\section{Staged programming when the aggressor is itself a victim}

\subsection*{The result and its premises}

Consider an array of two-bit flash cells that all start from the same erased threshold voltage, and measure every threshold from that value. Let the thresholds be linear in the stored charges. If the \emph{own shift} $u_i$ is the threshold shift that the charge added to cell $i$ produces in cell $i$ itself, the threshold of that cell is
\begin{equation}
V_i=u_i+\sum_{j\ne i}g_{ij}u_j ,
\label{eq:linear}
\end{equation}
with constant coupling ratios $g_{ij}\ge0$. The cell under study is called the victim, and the cells that disturb it are its aggressors.

The four states $s=\mathrm{E},\mathrm{A},\mathrm{B},\mathrm{C}$ have final levels $F_s=0,A,B,C$, with $0<A<B<C$, and are written in two passes. The lower-page pass raises the cells destined for B or C to an intermediate level $M$, with $0<M<B$, and leaves the others erased. The upper-page pass raises the cells destined for A, B or C to their final levels. The nominal level between the passes is thus $m_s=0$ for E and A and $m_s=M$ for B and C, and the nominal remaining swings $r_s=F_s-m_s$ are
\begin{equation}
r_{\mathrm E}=0,\qquad r_{\mathrm A}=A,\qquad r_{\mathrm B}=B-M,\qquad r_{\mathrm C}=C-M .
\label{eq:swings}
\end{equation}
We take programming to be ideal. A pass adds charge until the verify operation finds the threshold \eqref{eq:linear}, coupled terms included, equal to the target. A cell that is not being programmed keeps its charge, passes on coupled cells take place one after another, and every combination of data is allowed.

Let the victim $v$ be in one of the verified states A, B or C. Its final verify sets $V_v=F_s$, so that everything its neighbours did earlier is absorbed in $u_v$. From then on $u_v$ is fixed, and when the array is complete
\begin{equation}
V_v-F_s=\sum_i g_i\,\Delta u_i ,
\label{eq:shift}
\end{equation}
where $g_i=g_{vi}$ and $\Delta u_i$ is the own shift that cell $i$ gains after that verify. The worst-case widening $W_s$ of state $s$ is the largest minus the smallest value of \eqref{eq:shift} over the data of all other cells.

In staged programming every neighbour has completed its lower-page pass before the victim's final verify, and the sum runs over those whose upper-page pass is still to come. For such a neighbour, destined for state $t_i$, suppose that
\begin{equation}
\Delta u_i=r_{t_i}.
\label{eq:assumption}
\end{equation}
Each term of \eqref{eq:shift} then depends on the data of a single cell, the extremes can be chosen term by term, and the widening is
\begin{equation}
W^{(1)}=\sum_i g_i\Bigl[\max_t\,(F_t-m_t)-\min_t\,(F_t-m_t)\Bigr]=r_{\max}\sum_i g_i ,
\label{eq:first}
\end{equation}
with $r_{\max}=\max(A,\,C-M)$. If the same neighbours instead made their whole swing from the erased level after the verify, the same argument would give $C\sum_i g_i$.

\subsection*{Where the assumption enters}

The assumption to be examined is \eqref{eq:assumption}. It equates an own shift, which measures added charge, with a difference of nominal levels, and so it requires that the aggressor still sit at $m_t$ when its upper-page pass begins. By \eqref{eq:linear}, however, the aggressor is coupled to other cells, the victim among them. Let $\eta_i$ be the shift it has collected from them since its lower-page verify if it is destined for B or C, or since the erase if it is destined for A. Its own final verify absorbs this shift, so that
\begin{equation}
\Delta u_i=
\begin{cases}
0, & t_i=\mathrm E,\\
r_{t_i}-\eta_i, & t_i=\mathrm A,\mathrm B,\mathrm C .
\end{cases}
\label{eq:eta}
\end{equation}
The assumption is therefore $\eta_i=0$. It was used twice in reaching \eqref{eq:first}: to fix the size of each term, and to make each term depend on the data of one cell. Since $\eta_i$ is of first order in the couplings, it changes the victim's threshold at second order. We now drop this assumption and keep the other premises.

\subsection*{The verify conditions on a string}

To find $\eta_i$ we need a geometry and an order of passes. Take a string of cells $n=0,1,2,\dots$, one on each word line, with coupling $g>0$ between adjacent cells and no other coupling. Denote the lower-page and upper-page passes on cell $n$ by $L_n$ and $U_n$, and perform them in the staged order
\begin{equation}
L_0,\;L_1,\;U_0,\;L_2,\;U_1,\;\dots,\;L_{n+1},\;U_n,\;L_{n+2},\;U_{n+1},\;\dots
\label{eq:order}
\end{equation}
Let $a_n$ and $b_n$ be the own shifts gained in $L_n$ and $U_n$, let $u_n=a_n+b_n$ from now on be the final own shift, and let $s_n$ be the state to be written. Quantities belonging to cells beyond the ends are zero, and the victim has at least two cells on each side.

During $L_n$, cell $n-1$ carries $a_{n-1}$ and cell $n+1$ carries no added charge. The lower-page verify therefore gives
\begin{equation}
a_n=
\begin{cases}
0, & s_n=\mathrm E,\mathrm A,\\
M-g\,a_{n-1}, & s_n=\mathrm B,\mathrm C .
\end{cases}
\label{eq:lower}
\end{equation}
During $U_n$, cell $n-1$ is complete and cell $n+1$ carries $a_{n+1}$. For a programmed cell the upper-page verify requires
\begin{equation}
u_n+g\,(u_{n-1}+a_{n+1})=F_{s_n}.
\label{eq:verify}
\end{equation}
Subtracting \eqref{eq:lower}, we find
\begin{equation}
b_n=
\begin{cases}
0, & s_n=\mathrm E,\\
A-g\,(u_{n-1}+a_{n+1}), & s_n=\mathrm A,\\
r_{s_n}-g\,(b_{n-1}+a_{n+1}), & s_n=\mathrm B,\mathrm C .
\end{cases}
\label{eq:upper}
\end{equation}
The terms proportional to $g$ are the $\eta$ of \eqref{eq:eta}. A cell destined for A has had no earlier verify and collects the whole own shift $u_{n-1}$ of its predecessor. A cell destined for B or C collects the part $b_{n-1}$, because its lower-page verify has already absorbed $a_{n-1}$.

A pass cannot remove charge, so these equations apply if no increment comes out negative. We impose the sufficient conditions
\begin{equation}
g\,(C+M)\le A,\qquad g\,(r_{\max}+M)\le B-M .
\label{eq:range}
\end{equation}
The first implies $g<1$, and \eqref{eq:lower} then gives $0\le a_n\le M$. If all earlier increments are non-negative, \eqref{eq:verify} and \eqref{eq:upper} give $u_{n-1}\le C$ and $b_{n-1}\le r_{\max}$, and \eqref{eq:range} makes $b_n$ non-negative as well. By induction, $0\le b_n\le r_{s_n}$ and $0\le u_n\le C$ along the whole string.

\subsection*{The first correction}

Let cell $n$ be the victim, in state $s$. The one pass on an adjacent cell that follows $U_n$ is $U_{n+1}$, so \eqref{eq:shift} becomes
\begin{equation}
V_n-F_s=g\,b_{n+1},
\label{eq:victim}
\end{equation}
and \eqref{eq:first} reads $W^{(1)}=g\,r_{\max}$. The smallest shift is zero, reached when the neighbour stays erased, and the correction leaves it unchanged. The largest shift cannot exceed $g\,r_{\max}$. Hence $W_s\le W^{(1)}$ to all orders in $g$: under \eqref{eq:range}, the first-order result is an upper bound for this string.

To find the largest shift, write \eqref{eq:upper} for cell $n+1$. The data of cell $n+2$ enter through the term $-g\,a_{n+2}$ and leave $a_n$ and $b_n$ unaffected, so the maximum has $a_{n+2}=0$. A neighbour in B and a neighbour in C have the same $a_{n+1}$ and lead to the same $b_n$, and of the two the neighbour in C has the larger swing. Two candidates remain:
\begin{equation}
b_{n+1}=
\begin{cases}
A-g\,u_n, & s_{n+1}=\mathrm A,\\
C-M-g\,b_n, & s_{n+1}=\mathrm C .
\end{cases}
\label{eq:candidates}
\end{equation}
Equations \eqref{eq:verify} and \eqref{eq:upper}, applied to the victim, give
\begin{equation}
u_n=F_s-g\,\epsilon,\qquad b_n=F_s-m_s-g\,\epsilon' ,
\label{eq:deficit}
\end{equation}
where $\epsilon=u_{n-1}+a_{n+1}$, and where $\epsilon'=\epsilon$ for a victim in A and $\epsilon'=b_{n-1}+a_{n+1}$ for a victim in B or C. Both $\epsilon$ and $\epsilon'$ lie between $0$ and $C+M$. The two candidates are therefore $A-gF_s+g^2\epsilon$ and $C-M+g\,m_s-gF_s+g^2\epsilon'$. Taking the larger and multiplying by $g$, we obtain
\begin{equation}
\begin{aligned}
W_s&=W_s^{(2)}+\rho_s,\qquad 0\le\rho_s\le g^3(C+M),\\
W_s^{(2)}&=g\max\bigl(A,\;C-M+g\,m_s\bigr)-g^2F_s .
\end{aligned}
\label{eq:second}
\end{equation}
The term $g\,m_s$ is kept inside the maximum so that the bound on $\rho_s$ holds even when the two candidates are nearly equal. The first correction is a reduction of the width by
\begin{equation}
W^{(1)}-W_s^{(2)}=
\begin{cases}
g^2r_s, & d\le0,\\
g^2r_s+g\,d, & 0<d<g\,m_s,\\
g^2F_s, & d\ge g\,m_s,
\end{cases}
\label{eq:correction}
\end{equation}
where $d=A-(C-M)$ is the difference between the two competing nominal swings.

In each case the reduction lies between $g^2r_s$ and $g^2F_s$. One factor of $g$ carries the victim's programming to the neighbour, which then needs less charge to reach its target, and the second factor carries that deficit back to the victim. Unlike $W^{(1)}$, the corrected width depends on the victim's own state. The relative reduction is of first order in $g$ and lies between $g\,r_s/r_{\max}$ and $g\,F_s/r_{\max}$.

\subsection*{Size of the correction}

As a model, assume $g=0.1$ and the levels $A=2.5$~V, $B=4.0$~V, $C=5.5$~V and $M=3.2$~V above the erased threshold; the numbers that follow belong to this model. The remaining swings of states A, B and C are 2.5, 0.8 and 2.3~V. The conditions \eqref{eq:range} are met, since $g(C+M)=0.87$~V is less than $A$ and $g(r_{\max}+M)=0.57$~V is less than $B-M$. At first order, staging lowers the widening from $gC=550$~mV to $W^{(1)}=250$~mV, and the worst neighbour is in state A for every victim.

Here $d=0.20$~V and $gM=0.32$~V. A victim in A falls under the third case of \eqref{eq:correction}, and victims in B and C fall under the second. The resulting widths are as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
Victim & Worst & $W_s^{(2)}$ & Reduction & Relative & Five-cell \\
state & neighbour & (mV) & (mV) & reduction (\%) & shift (mV) \\
\hline
A & A & 225 & 25 & 10 & 230.5 \\
B & C & 222 & 28 & 11.2 & 227.1 \\
C & C & 207 & 43 & 17.2 & 212.1 \\
\hline
\end{tabular}
\end{center}

The remainder $\rho_s$ is at most 8.7~mV, less than half of the smallest reduction in the table. The last column gives the shift of the middle cell of a five-cell string, found from \eqref{eq:lower}, \eqref{eq:upper} and \eqref{eq:victim} without expansion. The data are $(\mathrm E,\mathrm C,\mathrm A,\mathrm A,\mathrm E)$ for the victim in A and $(\mathrm E,\mathrm A,s,\mathrm C,\mathrm E)$ for $s=\mathrm B,\mathrm C$. These shifts exceed $W_s^{(2)}$ by $g^3C=5.5$~mV and $g^3(A+M-2gM)=5.1$~mV respectively, both within the bound on $\rho_s$.

For victims in B and C the correction also changes which data are worst. A neighbour in A has the larger nominal swing, but it has collected the victim's lower-page shift as well as its upper-page shift. The candidate C therefore leads by $gM-d=0.12$~V. The terms $g^2\epsilon$ and $g^2\epsilon'$ can alter this lead by at most $g^2(C+M)=0.087$~V, which is too little to reverse it.

\subsection*{Consequences for staging}

To measure what staging removes, we must drop the same assumption for a string whose cells are written in order, each in a single pass. There a programmed cell has $u_n=F_{s_n}-g\,u_{n-1}$, and the victim's shift is $g\,u_{n+1}$. The shift is zero for an erased neighbour and is largest when $s_{n+1}=\mathrm C$ and $u_{n-1}=C$, which occurs for cell $n-1$ in C and cell $n-2$ in E. Thus
\begin{equation}
W_s^{\mathrm{single}}=gC-g^2F_s+g^3C .
\label{eq:single}
\end{equation}
The term $-g^2F_s$ is common to \eqref{eq:second} and \eqref{eq:single} and cancels in the difference:
\begin{equation}
W_s^{\mathrm{single}}-W_s=g\min\bigl(C-A,\;M-g\,m_s\bigr)+\bigl(g^3C-\rho_s\bigr),
\label{eq:removed}
\end{equation}
where the last bracket lies between $-g^3M$ and $g^3C$. Through second order, the interference removed in the model is 300~mV for a victim in A, equal to the first-order value, and 288~mV for victims in B and C.

Equation \eqref{eq:removed} also fixes how high the intermediate level must be for staging to have its full effect. At first order the benefit stops growing at $M=C-A=3$~V. With the correction, the benefit for victims in B and C continues to grow up to
\begin{equation}
M^{*}=\frac{C-A}{1-g},
\label{eq:mstar}
\end{equation}
which is 3.33~V in the model and still satisfies \eqref{eq:range}.

The worst-case widening is plotted against $M$, at first order and with the correction \eqref{eq:second}, for $g=0.1$, $A=2.5$~V, $B=4.0$~V and $C=5.5$~V. The first-order width and the width for a victim in A stop falling at $M=C-A$, whereas the widths for victims in B and C keep falling up to $M^{*}$, where their worst neighbour changes from C to A. All three corrected widths lie below $W^{(1)}$, by $g^2r_s$ to the left of $C-A$ and by $g^2F_s$ to the right of $M^{*}$.

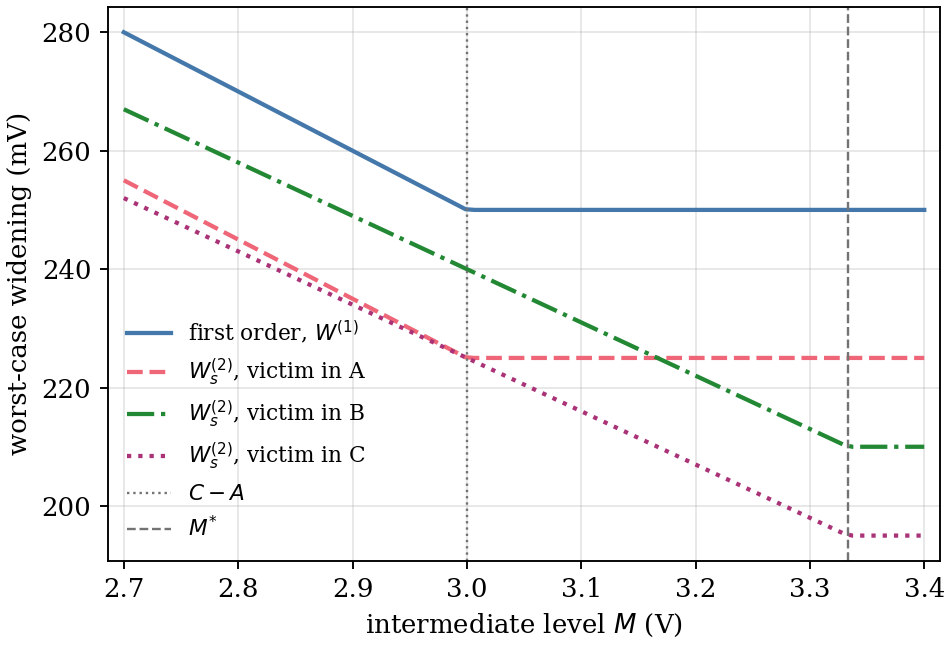

Finally, under \eqref{eq:assumption} the state $t$ of cell $n+1$ determines the victim's shift, and subtracting $g\,r_t$ on reading would cancel it. Without the assumption, \eqref{eq:victim} contains the term $-g^2a_{n+2}$ whenever the neighbour is programmed, although cell $n+2$ has no direct coupling to the victim. For a neighbour in A, $a_{n+2}$ is either $0$ or $M$. Any read compensation based on the states of cells $n$ and $n+1$ therefore leaves a spread of at least $g^2M$, which is 32~mV in the model.